Dear colleague,

The first calculation in this letter is wrong. It predicts how the width of an isolated $22$~nm trench in extreme ultraviolet (EUV) lithography changes with focus, and it fails because it uses the focus curvature of the intensity at the centre of the trench in place of that at the edge. In the model below, at the dose that prints the trench to size, it overstates the curvature of width against focus by a factor of $7.63$. It also predicts that no dose removes this curvature, although the model has a dose that does.

\subsection*{The model and its image}

Let $x$ run across the trench from its centre, and let $z$ be the distance from best focus. All lengths refer to the wafer. The printed width is the critical dimension, CD. A Bossung curve is the graph of CD against $z$ at a fixed dose $D$, and I call $\kappa=d^2\mathrm{CD}/dz^2$ at $z=0$ its curvature. A dose at which $\kappa=0$ is called isofocal.

The wavelength is $\lambda=13.5$~nm. The rest is an assumed model system, and all numbers below belong to that model. The mask is a thin screen with amplitude 1 in an infinitely long opening and 0 outside it, and the opening has the target width $w=22$~nm. One plane wave along the optical axis lights it, so the imaging is coherent. The field is scalar, and the optics are free of aberrations, with an assumed numerical aperture $\mathrm{NA}=0.33$. The resist is a sharp threshold acting on the image in one plane: it clears wherever $DI\ge D_c$. Here $I$ is the intensity, normalised to 1 for an open field, and $D_c$ is the dose that just clears an open field. The trench is thus a bright space whose edges obey
\begin{equation}
I(x,z)=t,\qquad t=D_c/D. \label{edge}
\end{equation}

At transverse wavenumber $k$ the opening has the Fourier transform $2\sin(kw/2)/k$. The pupil passes $|k|\le 2\pi\mathrm{NA}/\lambda$, and I take defocus in its paraxial form, as a factor $\exp(-i\lambda zk^2/4\pi)$ on each wave. Define the lengths
\begin{equation}
\ell=\frac{\lambda}{2\pi\mathrm{NA}},\qquad Z=\frac{\lambda}{\pi\mathrm{NA}^2},
\end{equation}
and put $\xi=x/\ell$, $\zeta=z/Z$, $u=k\ell$ and $a=w/2\ell$. Then $\ell=6.51$~nm, $Z=39.5$~nm and $a=1.69$. The inverse transform gives the field and the intensity,
\begin{equation}
E=\frac{2}{\pi}\int_0^1\frac{\sin au}{u}\cos(\xi u)\,e^{-i\zeta u^2}du,\qquad I=|E|^2. \label{field}
\end{equation}
The field is even in $x$, and reversing $z$ turns it into its complex conjugate. The intensity is therefore even in both variables:
\begin{equation}
I(x,z)=I_0(x)+z^2I_2(x)+z^4I_4(x)+O(z^6). \label{series}
\end{equation}
The focus curvature of the intensity at the point $x$ is $2I_2(x)$. To find the coefficients, introduce the real functions
\begin{equation}
A_n(\xi)=\frac{2}{\pi}\int_0^1u^{2n-1}\sin(au)\cos(\xi u)\,du.
\end{equation}
Expanding the exponential gives $E=\sum_n(-i\zeta)^nA_n/n!$, and adding the squares of the real and imaginary parts gives
\begin{equation}
I_0=A_0^2,\quad Z^2I_2=A_1^2-A_0A_2,\quad Z^4I_4=\frac{A_2^2}{4}-\frac{A_1A_3}{3}+\frac{A_0A_4}{12}. \label{coef}
\end{equation}
Since $2\sin(au)\cos(\xi u)=\sin(a+\xi)u+\sin(a-\xi)u$, we have $A_n=[g_n(a+\xi)+g_n(a-\xi)]/\pi$ with $g_n(b)=\int_0^1u^{2n-1}\sin(bu)\,du$. Each $g_n$ vanishes at $b=0$. The first is the sine integral, $g_0=\mathrm{Si}(b)$, and integration by parts gives
\begin{equation}
g_1=\frac{\sin b-b\cos b}{b^2},\qquad g_2=\frac{(3b^2-6)\sin b-(b^3-6b)\cos b}{b^4}.
\end{equation}

A prime will mean $d/dx$. With $\mathrm{sinc}\,b=(\sin b)/b$, the slope of the focused image is
\begin{equation}
I_0'=\frac{2A_0}{\pi\ell}\left[\mathrm{sinc}(a+\xi)-\mathrm{sinc}(a-\xi)\right]. \label{slope}
\end{equation}
The function sinc is even, falls from 1 to 0 between $0$ and $\pi$, and is negative between $\pi$ and $2\pi$. As $a<\pi$, the bracket is negative for all $\xi>0$ with $\xi-a<\pi$ and $\xi+a<2\pi$. Within this range $A_0$ falls to zero, at the dark point $x_d=22.8$~nm. I call the interval $0<x<x_d$ the flank. On it $I_0'<0$, so each threshold between $0$ and $I_0(0)$ puts one edge $x_0$ on the flank. This is the edge I follow, and $\mathrm{CD}(0)=2x_0$.

The nominal dose $D_n$ prints the trench to size, with $x_0=w/2$. There $t=0.344$, so that $D_n=2.90\,D_c$, and $|I_0'(x_0)|=0.0614$~nm$^{-1}$.

\subsection*{The attempt (wrong)}

The attempt has three steps. First, it asks how much intensity defocus costs, and looks where the trench is brightest. At the centre $A_0=0.919$, $A_1=0.266$ and $A_2=0.150$, so that
\begin{equation}
I(0,z)=I_0(0)+z^2I_2(0)+O(z^4),\qquad Z^2I_2(0)=-0.0668. \label{centre}
\end{equation}
Second, it treats this as the loss suffered by the feature as a whole, and writes for the neighbourhood of the edge
\begin{equation}
I(x,z)=I_0(x)+z^2I_2(0)\qquad\text{(wrong)}. \label{fault}
\end{equation}
Third, it holds the threshold fixed and lets the edge move by $\delta x$, so that $-|I_0'(x_0)|\,\delta x+z^2I_2(0)=0$. The two edges move symmetrically, and the attempt concludes that
\begin{equation}
\mathrm{CD}(z)=\mathrm{CD}(0)+\frac{2z^2I_2(0)}{|I_0'(x_0)|}\qquad\text{(wrong)}. \label{wrong}
\end{equation}
At the nominal dose this gives the wrong curvature $\kappa Z^2=-4.35$~nm, and with it a narrowing by $2.24$~nm at a defocus of $40$~nm.

Equation~\eqref{wrong} has the right dimensions, is even in $z$, and makes a steeper edge less sensitive to focus. All three properties would survive if $I_2$ were evaluated at any other point, so none of them tests the choice of the centre.

\subsection*{The symptom}

Change the dose, and look at the sign of the curvature. In Eq.~\eqref{wrong} the dose enters through the slope in the denominator, while the numerator is fixed. That numerator is negative. Indeed, with $m=A_1(0)/A_0(0)$, multiplying out the square shows that
\begin{equation}
Z^2I_2(0)=-\frac{2A_0(0)}{\pi}\int_0^1\frac{\sin au}{u}\,(u^2-m)^2\,du, \label{negative}
\end{equation}
and for $a<\pi$ both the integral and $A_0(0)$ are positive. The attempt therefore has every Bossung curve bend downwards, wherever on the flank the dose puts the edge. It leaves no room for an isofocal dose.

You can compare this with a calculation that makes no expansion in $z$: insert the integral \eqref{field} into the threshold condition \eqref{edge} and solve numerically for the edge. I call this the direct solution. The table gives the change of width, $\Delta=\mathrm{CD}(z)-\mathrm{CD}(0)$, at $z=40$~nm.

\begin{center}
\begin{tabular}{cccc}
$D/D_n$ & CD(0) (nm) & wrong $\Delta$ (nm) & direct $\Delta$ (nm)\\
\hline
$0.8$ & $19.3$ & $-2.14$ & $-0.669$\\
$1$ & $22.0$ & $-2.24$ & $-0.327$\\
$1.5$ & $26.0$ & $-2.60$ & $0.213$
\end{tabular}
\end{center}

The direct change of width reverses its sign as the dose rises. At the highest of the three doses the trench widens out of focus, where the attempt predicts the strongest narrowing of the three. This missing reversal is the symptom.

Terms of order $z^4$ cannot be blamed. If they were the cause, the ratio of the wrong change to the direct one would tend to 1 as the defocus shrinks. At the nominal dose that ratio is $6.84$ at $40$~nm and rises to $7.60$ at $8$~nm.

You can also see the failure at the foot of the flank. At the dark point $A_0=0$, and Eq.~\eqref{coef} gives
\begin{equation}
Z^2I_2(x_d)=A_1^2=0.0307>0. \label{dark}
\end{equation}
Defocus brings light to this point. By continuity it also brings light to an edge that a high dose has placed close to it, and the cleared region then grows. Equation~\eqref{fault} would instead give a negative intensity at $x_d$, which the squared modulus of a field cannot have.

\subsection*{The faulty line}

The fault is Eq.~\eqref{fault}. Equation~\eqref{centre} is a true statement about the centre, and the third step follows correctly from the second. But the second step replaces the function $I_2(x)$ by the number $I_2(0)$. At the edge it thereby drops $z^2[I_2(x_0)-I_2(0)]$, which is of the same order in $z$ as the term it keeps. The threshold condition concerns the intensity at the edge, and the value at the centre does not appear in it.

Conservation of the transmitted light shows that $I_2$ must vary with position. Parseval's theorem gives
\begin{equation}
\int_{-\infty}^{\infty}A_jA_n\,d\xi=\frac{4}{\pi}\int_0^1u^{2(j+n)-2}\sin^2(au)\,du,
\end{equation}
which depends on the indices through their sum. The integrals of $A_1^2$ and of $A_0A_2$ are therefore equal, and
\begin{equation}
\int_{-\infty}^{\infty}I_2(x)\,dx=0. \label{sum}
\end{equation}
What defocus removes from the middle of the image it deposits elsewhere in the same plane. A negative $I_2$ at the centre has to be balanced by a positive $I_2$ at other points.

Nor is the attempt rescued by applying the fractional loss at the centre to the whole image. That amounts to replacing $I_2(x)$ by $I_0(x)I_2(0)/I_0(0)$, which is negative all along the flank and positive nowhere. It violates Eq.~\eqref{sum} and again has no isofocal dose. At the nominal edge it is still $3.11$ times the true $I_2$. The centre value answers a different question: the dose at which the middle of the trench just clears is $D_c/I(0,z)$.

\subsection*{The mended derivation}

This derivation needs less than the model supplies. Let $I(x,z)$ be smooth and even in both $x$ and $z$, so that it has the expansion \eqref{series}. Let the dose, and hence $t$, be fixed, and let the bright space have its right edge in focus at $x_0>0$, with $I_0(x_0)=t$ and $I_0'(x_0)<0$.

Because the slope is not zero, the implicit function theorem gives a unique smooth solution $x_e(z)$ of Eq.~\eqref{edge} near $x_0$ for small $z$. The equation is unchanged when $z$ is reversed, so this unique solution is even:
\begin{equation}
x_e(z)=x_0+z^2x_2+z^4x_4+O(z^6).
\end{equation}
Insert it into Eq.~\eqref{series} and expand each coefficient about $x_0$. Since the result must equal $t$ for every small $z$, the terms in $z^2$ and in $z^4$ vanish separately:
\begin{equation}
I_0'x_2+I_2=0,\qquad I_0'x_4+\tfrac12I_0''x_2^2+I_2'x_2+I_4=0. \label{orders}
\end{equation}
Every function here is evaluated at $x_0$. The first equation gives $x_2=-I_2/I_0'=I_2/|I_0'|$. The left edge is the mirror image of the right one, so $\mathrm{CD}=2x_e$, and
\begin{equation}
\mathrm{CD}(z)=\mathrm{CD}(0)+\frac{2z^2I_2(x_0)}{|I_0'(x_0)|}+O(z^4),\qquad
\kappa=\frac{4I_2(x_0)}{|I_0'(x_0)|}. \label{right}
\end{equation}
An edge that gains light moves outwards, down the flank, until it meets the threshold again. An edge that loses light moves inwards. The dose now enters the numerator as well as the denominator, because it selects the point at which $I_2$ is sampled.

The curvature vanishes when that point is a zero $x_*$ of $I_2$. The isofocal condition and the isofocal dose $D_*$ are thus
\begin{equation}
I_2(x_*)=0,\qquad D_*=\frac{D_c}{I_0(x_*)}. \label{iso}
\end{equation}
In our model such a point exists on the flank, because the continuous function $I_2$ is negative at the centre by Eq.~\eqref{negative} and positive at the dark point by Eq.~\eqref{dark}. At the isofocal dose $x_2=0$, and the second of Eqs.~\eqref{orders} leaves
\begin{equation}
\mathrm{CD}(z)=2x_*+\frac{2z^4I_4(x_*)}{|I_0'(x_*)|}+O(z^6). \label{quartic}
\end{equation}
The isofocal Bossung curve is therefore flat through second order, with a remainder that starts at the fourth.

Equation~\eqref{right} also lets you extract the edge value from widths recorded against focus and dose. Differentiating $I_0(x_0)=D_c/D$ gives $\partial\mathrm{CD}/\partial\ln D=2I_0/|I_0'|$ in focus. The slope cancels in the quotient
\begin{equation}
\frac{\kappa}{\partial\mathrm{CD}/\partial\ln D}=\frac{2I_2(x_0)}{I_0(x_0)}. \label{quotient}
\end{equation}
Under the threshold premise, the curvature of one Bossung curve and the spacing of its neighbours thus give $I_2/I_0$ at that curve's edge.

\subsection*{The size of the error}

At the nominal edge $\xi=a$, so $A_n=g_n(2a)/\pi$. This gives $A_0=0.587$, $A_1=0.0850$ and $A_2=0.0272$, and hence $Z^2I_2(x_0)=-0.00875$. The mended curvature is $\kappa Z^2=-0.570$~nm, against the wrong $-4.35$~nm. Both formulas contain the same slope, so the error is the factor
\begin{equation}
\frac{\kappa_{\mathrm{wrong}}}{\kappa}=\frac{I_2(0)}{I_2(x_0)}=7.63. \label{factor}
\end{equation}
Solving $A_1^2=A_0A_2$ numerically on the flank gives $x_*=12.2$~nm. The nominal edge lies $1.2$~nm inside this zero of $I_2$, but $11$~nm from the point that the attempt sampled. The isofocal dose is $D_*=1.26\,D_n$, and it prints a trench of $24.4$~nm. With this mask, flatness is thus bought with a trench wider than the target.

Here are the mended results at $z=40$~nm, with the isofocal dose in the third row.

\begin{center}
\begin{tabular}{ccccc}
$D/D_n$ & $Z^2I_2(x_0)$ & wrong $\Delta$ (nm) & mended $\Delta$ (nm) & direct $\Delta$ (nm)\\
\hline
$0.8$ & $-0.0190$ & $-2.14$ & $-0.609$ & $-0.669$\\
$1$ & $-0.00875$ & $-2.24$ & $-0.293$ & $-0.327$\\
$1.26$ & $0$ & $-2.42$ & $0$ & $-0.010$\\
$1.5$ & $0.00524$ & $-2.60$ & $0.204$ & $0.213$
\end{tabular}
\end{center}

The mended formula has the sign of the direct solution on both sides of the isofocal dose. At the nominal dose it differs from the direct solution by $0.034$~nm. The next term, $2z^4x_4$ from Eq.~\eqref{orders}, is $-0.031$~nm and accounts for most of this gap. At the isofocal dose Eq.~\eqref{quartic} gives $-0.0094$~nm, while the attempt still predicts a narrowing by $2.42$~nm. The ratio $I_2(0)/I_2(x_0)$ diverges at that dose and is negative in the last row, so no constant correction factor can repair the attempt.

The width in focus, $\mathrm{CD}(0)$, grows with the dose, and the figure shows $\Delta$ against it for the same $22$~nm opening at a fixed defocus of $z=40$~nm. The mended curve passes close to the four direct solutions of the table and crosses zero at the isofocal width of $24.4$~nm. The curve of the attempt lies well below them and predicts a narrowing throughout.

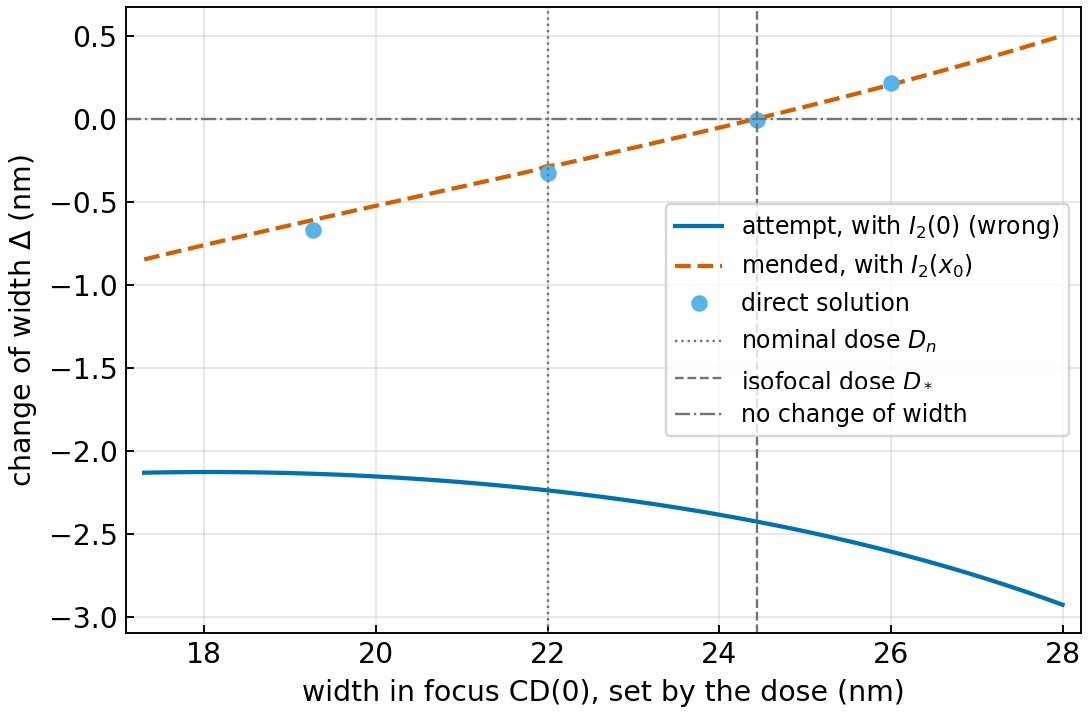

For your process window, assume a tolerance of $T=0.5$~nm on the width at the nominal dose. A parabola of curvature $\kappa$ reaches this tolerance at $|z|=\sqrt{2T/|\kappa|}$. The attempt allows $\pm18.9$~nm of defocus, and the mended parabola allows $\pm52.3$~nm. The direct solution reaches the tolerance at $\pm48.2$~nm. Between the two parabolas, the slip shrinks the depth of focus by the square root of the factor in Eq.~\eqref{factor}, that is, by a factor of $2.76$.

Finally, suppose you offset a known defocus by changing the dose. To keep the edge at $x_0$, the product $DI(x_0,z)$ must stay equal to $D_c$. With the intensity taken to second order, this requires
\begin{equation}
\frac{D}{D_n}=\frac{1}{1+z^2I_2(x_0)/I_0(x_0)},
\end{equation}
which contains the ratio supplied by Eq.~\eqref{quotient}. At $z=40$~nm the edge value calls for $2.7$\% more dose, whereas the centre value calls for $25$\% more. With the latter dose the direct solution gives a trench of $24.3$~nm. The correction based on the centre would leave your trench $2.3$~nm too wide, when without any correction it would have been $0.33$~nm too narrow.